# Equilibrium over solid silicon as one monotone equation

**Student:** A gas of hydrogen, hydrogen chloride and chlorosilanes over silicon has many unknown pressures, coupled by nonlinear equations. Why should one equation be enough, and why should it have a single solution?

**Lecturer:** Both follow from four premises.

1. The vessel is rigid, with volume $V$ and temperature $T$, and its contents are in chemical equilibrium.
2. The gas is an ideal mixture of eight species: $\mathrm{H_2}$, $\mathrm{HCl}$, $\mathrm{SiCl_2}$ and the five molecules $\mathrm{SiH}_{4-n}\mathrm{Cl}_n$ with $n=0,\dots,4$. No germanium is present.
3. The one condensed phase is pure silicon, some of which remains at equilibrium. We neglect its volume and take its chemical potential to depend on $T$ alone.
4. The vessel holds a nonzero amount of chlorine, and neither chlorine nor silicon can leave. A wall that passes $\mathrm{H_2}$ and nothing else connects the gas to a reservoir, which fixes the hydrogen pressure at a positive value.

Write $h$ for the partial pressure of $\mathrm{H_2}$, $x$ for that of $\mathrm{HCl}$, $p_n$ for that of $\mathrm{SiH}_{4-n}\mathrm{Cl}_n$ and $p_d$ for that of $\mathrm{SiCl_2}$.

## Mass action

**Student:** That leaves seven unknown pressures. How do you remove six?

**Lecturer:** Form each silicon-bearing molecule from the solid, HCl and hydrogen:

$$\mathrm{Si(s)}+n\,\mathrm{HCl}+(2-n)\,\mathrm{H_2}\rightleftharpoons \mathrm{SiH}_{4-n}\mathrm{Cl}_n, \tag{1}$$

$$\mathrm{Si(s)}+2\,\mathrm{HCl}\rightleftharpoons \mathrm{SiCl_2}+\mathrm{H_2}. \tag{2}$$

In (1), chlorine fixes the coefficient of HCl, and hydrogen balances because $n+2(2-n)=4-n$. A negative coefficient, which occurs for $n=3$ and $n=4$, means that hydrogen is a product.

At equilibrium the chemical potentials of the two sides of each reaction are equal:

$$\mu_n=\mu_{\mathrm{Si}}+n\mu_{\mathrm{HCl}}+(2-n)\mu_{\mathrm{H_2}},\qquad \mu_d+\mu_{\mathrm{H_2}}=\mu_{\mathrm{Si}}+2\mu_{\mathrm{HCl}}.$$

By premise 2 each gas has $\mu_i=\mu_i^\circ(T)+RT\ln(p_i/p^\circ)$, where $R$ is the gas constant and the standard pressure is $p^\circ=1$ atm. By premise 3, $\mu_{\mathrm{Si}}=\mu_{\mathrm{Si}}^\circ(T)$. Substitution gives

$$\ln\frac{p_n}{p^\circ}=-\frac{\Delta G_n^\circ}{RT}+n\ln\frac{x}{p^\circ}+(2-n)\ln\frac{h}{p^\circ},$$

$$\ln\frac{p_d}{p^\circ}=-\frac{\Delta G_d^\circ}{RT}+2\ln\frac{x}{p^\circ}-\ln\frac{h}{p^\circ},$$

where each $\Delta G^\circ$ is the sum of standard chemical potentials on the right of its reaction minus that on the left, weighted by the coefficients. Exponentiating,

$$p_n=K_n\,x^n h^{2-n},\qquad p_d=K_d\,\frac{x^2}{h}, \tag{3}$$

with

$$K_n=\frac{e^{-\Delta G_n^\circ/RT}}{p^\circ},\qquad K_d=e^{-\Delta G_d^\circ/RT}.$$

Each $K_n$ is an inverse pressure, and $K_d$ is a pure number. All six are positive because they are built from exponentials of real numbers.

**Student:** But you have left out reactions among the gases, such as $\mathrm{SiH_2Cl_2}\rightleftharpoons\mathrm{SiCl_2}+\mathrm{H_2}$. Don't they add conditions?

**Lecturer:** Your reaction is (2) minus the $n=2$ case of (1), so its condition, $p_dh/p_2=K_d/K_2$, already follows from (3).

In general, take any balanced reaction among our species and subtract multiples of (1) and (2) until no silicon-bearing gas remains. What is left is a balanced reaction among solid silicon, HCl and $\mathrm{H_2}$. Silicon conservation makes the coefficient of the solid zero, chlorine conservation does the same for HCl, and hydrogen conservation then does it for $\mathrm{H_2}$. Every reaction is therefore a combination of our six, and (3) contains all the conditions of chemical equilibrium.

## The chlorine balance

**Student:** You still need $x$. Atoms are conserved, but why should a sum of pressures be?

**Lecturer:** A gas species contributes $p_iV/RT$ moles of molecules, and $V$ and $T$ are fixed. If the vessel holds $N_{\mathrm{Cl}}$ moles of chlorine atoms, then $C=N_{\mathrm{Cl}}RT/V$ is a conserved, positive quantity with the dimension of pressure. Counting the chlorine atoms in each molecule gives

$$C=x+\sum_{n=0}^{4}n\,p_n+2p_d. \tag{4}$$

Silane drops out, since it has $n=0$. Insert (3) and collect powers of $x$:

$$C=F(x)\equiv a_1x+a_2x^2+a_3x^3+a_4x^4, \tag{5}$$

$$a_1=1+K_1h,\qquad a_2=2K_2+\frac{2K_d}{h},\qquad a_3=\frac{3K_3}{h},\qquad a_4=\frac{4K_4}{h^2}.$$

At fixed $T$ and $h$ these coefficients are positive constants, so (5) is one equation in one unknown.

**Student:** It is a quartic, and a quartic can have four real roots. What excludes several equilibria?

**Lecturer:** The signs of the coefficients do. For $x\ge0$,

$$F'(x)=a_1+2a_2x+3a_3x^2+4a_4x^3\ge a_1>0.$$

Thus $F$ is strictly increasing there and takes the value $C$ at most once.

For existence, set $x_+=C/a_1$. We have $F(0)=0<C$, while $F(x_+)>C$ because the linear term alone equals $C$ and the other terms are positive. Since $F$ is continuous, the intermediate value theorem gives a root between $0$ and $x_+$. **At fixed $T$ and $h$, the chlorine balance has exactly one positive root for each $C>0$.**

Putting that root into (3) gives positive pressures that satisfy every equilibrium condition and the chlorine balance. Conversely, any equilibrium must satisfy (5), so the equilibrium gas composition is unique.

The root also has a lower bound. Write (5) as $x=C/(a_1+a_2x+a_3x^2+a_4x^3)$ and enlarge the denominator by replacing $x$ with $x_+$:

$$x_-\equiv\frac{C}{a_1+a_2x_++a_3x_+^2+a_4x_+^3}<x<x_+. \tag{6}$$

## The silicon balance

**Student:** You never used silicon conservation. Does it make no difference which chlorosilane I put in?

**Lecturer:** At given $T$, $h$ and $C$ it makes no difference to the final gas, because (3) and (5) contain nothing else about the charge. Silicon conservation determines the remaining unknown, the amount of solid. The silicon content of the gas, expressed as a pressure, is

$$S=\sum_{n=0}^{4}p_n+p_d.$$

For an initial charge of $\mathrm{SiH_2Cl_2}$ at partial pressure $p_f$, we have $C=2p_f$, and the solid gains

$$\Delta N_{\mathrm{Si}}=\frac{(p_f-S)V}{RT} \tag{7}$$

moles. Silicon is deposited if $S<p_f$ and etched if $S>p_f$. In the second case, premise 3 requires the initial amount of solid to exceed the loss.

## Sealing the vessel

**Student:** I still object to the reservoir, because the reactions make and consume hydrogen. If I seal the vessel, how wrong is your root?

**Lecturer:** We can bound the change. Seal in the same charge with hydrogen at initial pressure $h_i$. Equations (3) to (5) still hold, but $h$ now obeys the hydrogen balance

$$2h_i+2p_f=2h+x+\sum_{n=0}^{4}(4-n)\,p_n.$$

Subtract (4), with $C=2p_f$, and divide by 2:

$$h-h_i=p_d+p_3+2p_4-p_1-2p_0. \tag{8}$$

By (4), the positive terms add up to less than $C/2$, and $p_1<C$. If $h<h_i$, then also $p_0=K_0h^2<K_0h_i^2$. Whichever way $h$ moves, therefore,

$$\left|\frac{h}{h_i}-1\right|<\delta\equiv\frac{C+2K_0h_i^2}{h_i}.$$

**Student:** A small change in $h$ might still cause a large change in $x$.

**Lecturer:** Differentiate (4) at fixed $C$, using the exponents in (3):

$$\Big(x+\sum_n n^2p_n+4p_d\Big)\,d\ln x+\Big(\sum_n n(2-n)p_n-2p_d\Big)\,d\ln h=0.$$

Hence

$$s\equiv\frac{d\ln x}{d\ln h}=\frac{-p_1+3p_3+8p_4+2p_d}{x+p_1+4p_2+9p_3+16p_4+4p_d}. \tag{9}$$

This is a weighted mean of $0,\,-1,\,0,\,\tfrac13,\,\tfrac12,\,\tfrac12$, with the six positive terms of the denominator as weights. It follows that $-1<s<\tfrac12$ at every $h$, so $\ln x$ changes by no more than $\ln h$ does. Integrating from $h_i$ to the sealed value of $h$ gives, for $\delta<1$,

$$\left|\ln\frac{x_{\mathrm{sealed}}}{x(h_i)}\right|<-\ln(1-\delta), \tag{10}$$

where $x(h_i)$ is the root of (5) with hydrogen held at $h_i$.

## Numerical illustration

**Student:** What does this give for $\mathrm{SiH_2Cl_2}$ at 0.1 Torr in 20 Torr of hydrogen at 800 °C?

**Lecturer:** The chlorine content is $C=$ 0.200 Torr, and we hold $h$ at 20 Torr. Temperature enters (5) through the equilibrium constants. For these we take the following assumed round values, so the results belong to this model gas and are not data on the real system.

| Constant | Assumed value |
|---|---|
| $K_0p^\circ$ | 5 × 10⁻⁷ |
| $K_1p^\circ$ | 0.003 |
| $K_2p^\circ$ | 5 |
| $K_3p^\circ$ | 5000 |
| $K_4p^\circ$ | 4 × 10⁵ |
| $K_d$ | 1 |

With $u=x/C$ and $b_k=a_kC^{k-1}$, equation (5) becomes

$$b_1u+b_2u^2+b_3u^3+b_4u^4=1,$$

where $b_1=$ 1.00008, $b_2=$ 0.0226, $b_3=$ 0.0395 and $b_4=$ 0.0421. The bracket (6) places $u$ between 0.9056 and 0.99992, and the root is $u=$ 0.9199. Equation (3) then gives the whole composition.

| Species | Partial pressure (Torr) | Share of the chlorine (%) |
|---|---|---|
| $\mathrm{HCl}$ | 0.184 | 92.0 |
| $\mathrm{SiH_4}$ | 2.63 × 10⁻⁷ | 0 |
| $\mathrm{SiH_3Cl}$ | 1.45 × 10⁻⁵ | 0.00726 |
| $\mathrm{SiH_2Cl_2}$ | 2.23 × 10⁻⁴ | 0.223 |
| $\mathrm{SiHCl_3}$ | 0.00205 | 3.07 |
| $\mathrm{SiCl_4}$ | 0.00151 | 3.02 |
| $\mathrm{SiCl_2}$ | 0.00169 | 1.69 |

**Student:** Would sealing the vessel change that much, and does silicon grow?

**Lecturer:** Here $s=$ 0.0921 and $\delta=$ 0.0100, so by (10) sealing changes $\ln x$ by less than 0.0101. At fixed $h$ the gas retains $S=$ 0.00549 Torr of silicon, which is below $p_f$. By (7) the solid grows, and at equilibrium the model deposits a fraction $1-S/p_f=$ 94.5 % of the silicon charged as dichlorosilane.

Compare the root $u=x/C$ with its two bounds from (6) as the charge $p_f$ varies, with $h$ held at 20 Torr and the same assumed constants. For small charges, including our 0.1 Torr, the bracket is narrow and HCl carries most of the chlorine. For larger charges the higher powers of $x$ in (5) take over and the chlorine shifts to the silicon-bearing gases, so the bracket widens, but the single root stays inside it.

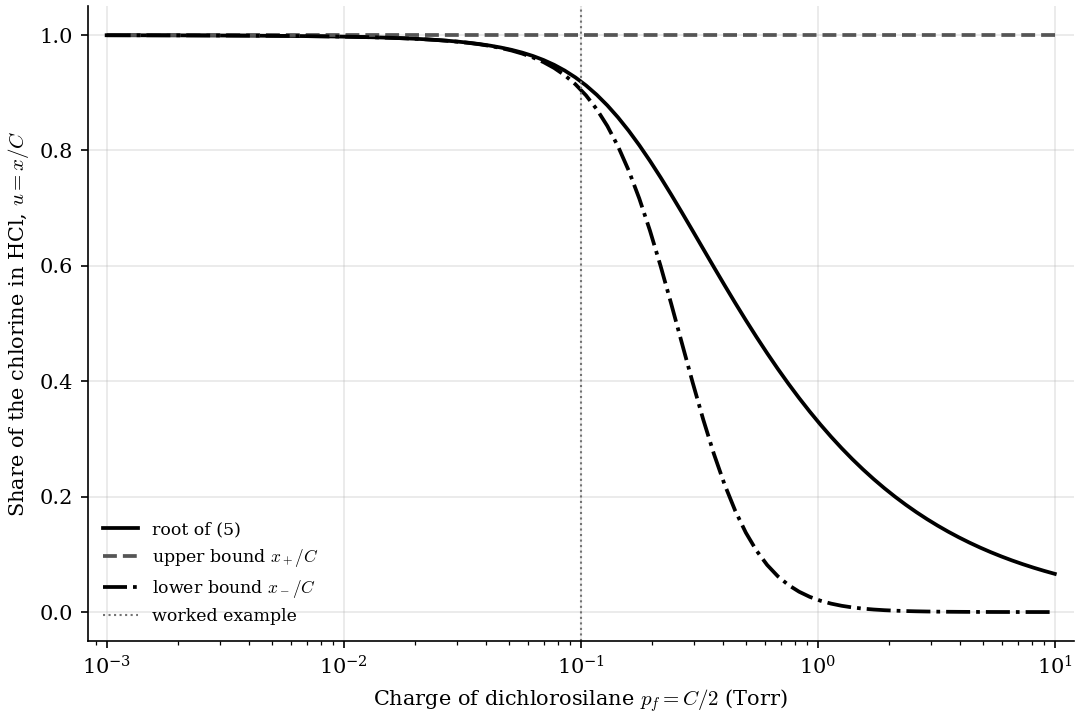

